How a packet of excess carriers responds to mobility, injection and doping

Let the electron and hole densities be n = n₀ + δ and p = p₀ + δ. The equal excesses δ express quasi-neutrality without trapping. Take n₀, p₀ and the mobilities μn, μp as uniform, the lifetime τ as constant, and both carriers as nondegenerate, so that D = μkT/q for each. With total field E and excess generation rate G,

holes: ∂δ/∂t = −∇·(μp p E) + Dp ∇²δ + G − δ/τ
electrons: ∂δ/∂t = +∇·(μn n E) + Dn ∇²δ + G − δ/τ

Pause: which weights remove ∇·E?

Multiply the hole equation by μn n and the electron equation by μp p, add them, and divide by μn n + μp p:

∂δ/∂t = D* ∇²δ − μ* E·∇δ + G − δ/τ
D* = Dn Dp (n + p)/(n Dn + p Dp)
μ* = μn μp (n − p)/(μn n + μp p)

With f = μn n/(μn n + μp p), the electron share of the conductivity,

D* = f Dp + (1 − f) Dn
μ* = f μp − (1 − f) μn

To first order in a small packet, D*, μ* and E take their uniform background values. A packet released at a point then drifts at μ*E, and its variance along each axis grows as 2D*t.

BASELINE

Take a model narrow-gap semiconductor at 300 K with assumed mobilities μn = 50000 and μp = 500 cm²/(V s), an assumed intrinsic density ni = 2 × 10¹⁶ cm⁻³ and an assumed density N = 2 × 10¹⁷ cm⁻³ of ionised acceptors. From p₀ − n₀ = N and n₀p₀ = ni², p₀ = N/2 + √(N²/4 + ni²). This gives f = 0.495, D* = 659 cm²/s and μ* = −2.50 × 10⁴ cm²/(V s). The negative sign means drift against E.

Each change below starts from this baseline and keeps all other parameters fixed.

CHANGE 1: μn doubles

Predict: does D* double?

Dn doubles too. The numerator of D* doubles, but only the electron term of its denominator does, so D* grows by a factor between 1 and 2. The same factor multiplies μ*.

Calculation: the factor is 2(n Dn + p Dp)/(2n Dn + p Dp) = 1.34, with the original Dn on the left side.

CHANGE 2: steady uniform light adds a background excess equal to N

Predict: the hole density roughly doubles. Does D* change as mildly?

No. The electron density rises by a factor of 102, so electrons take over the conductivity and D* moves towards Dp. Since p − n = N still holds, μ* stays negative, but it shrinks.

Calculation: f = 0.980, D* = 37.9 cm²/s, smaller by a factor of 17.4, and μ* = −485 cm²/(V s).

CHANGE 3: donors of density N replace the acceptors

Predict: which way does the packet drift?

Now n₀ > p₀, so μ* turns positive and the packet drifts along E. Electrons dominate the conductivity, so the packet takes on nearly the hole coefficients.

Calculation: D* = 13.1 cm²/s, against Dp = 12.9 cm²/s, and μ* = 495 cm²/(V s).

LAST STEP

Predict: where does ever stronger injection in Change 2 lead?

As n/p → 1, μ* → 0 and D* → 2Dn Dp/(Dn + Dp) = 25.6 cm²/s. The packet still spreads, but its drift vanishes.

The background excess is varied in the figure, with the acceptor density held at 2 × 10¹⁷ cm⁻³ and all other parameters at their baseline values; D* and μ* are each divided by their baseline value. The two fall together at first and part as the excess approaches N. Beyond that, D* levels off at its limit while μ* keeps falling towards zero.

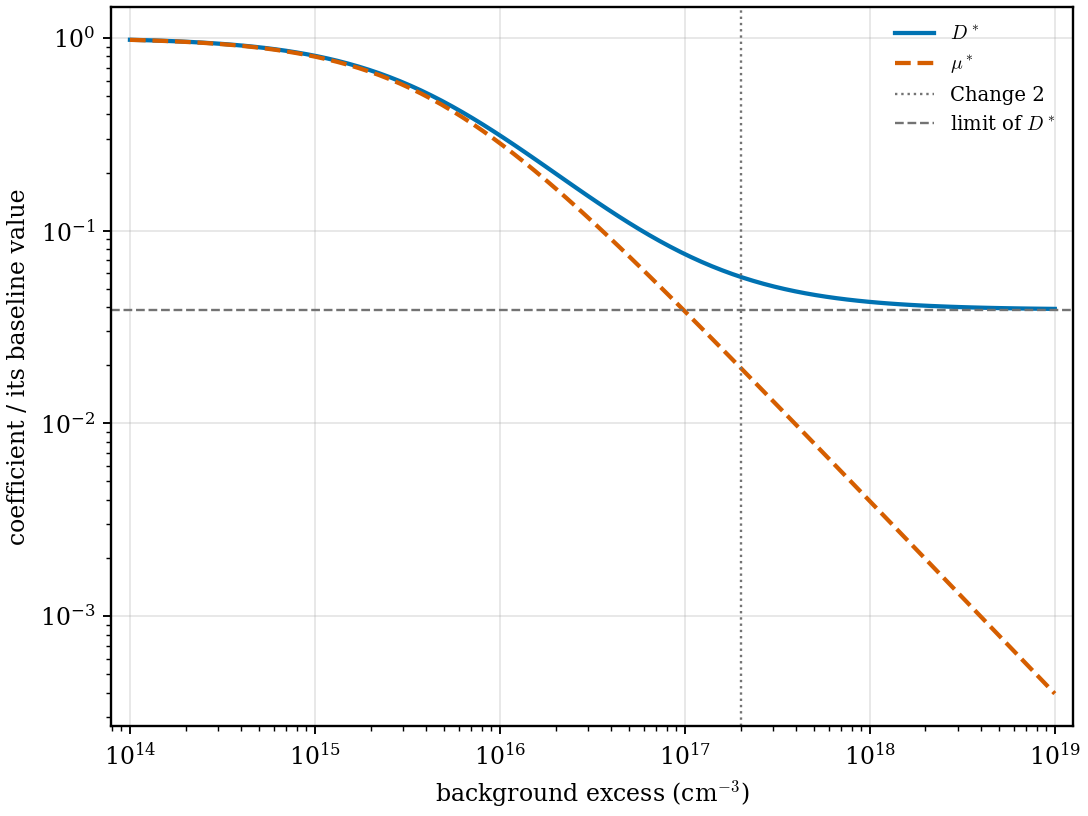

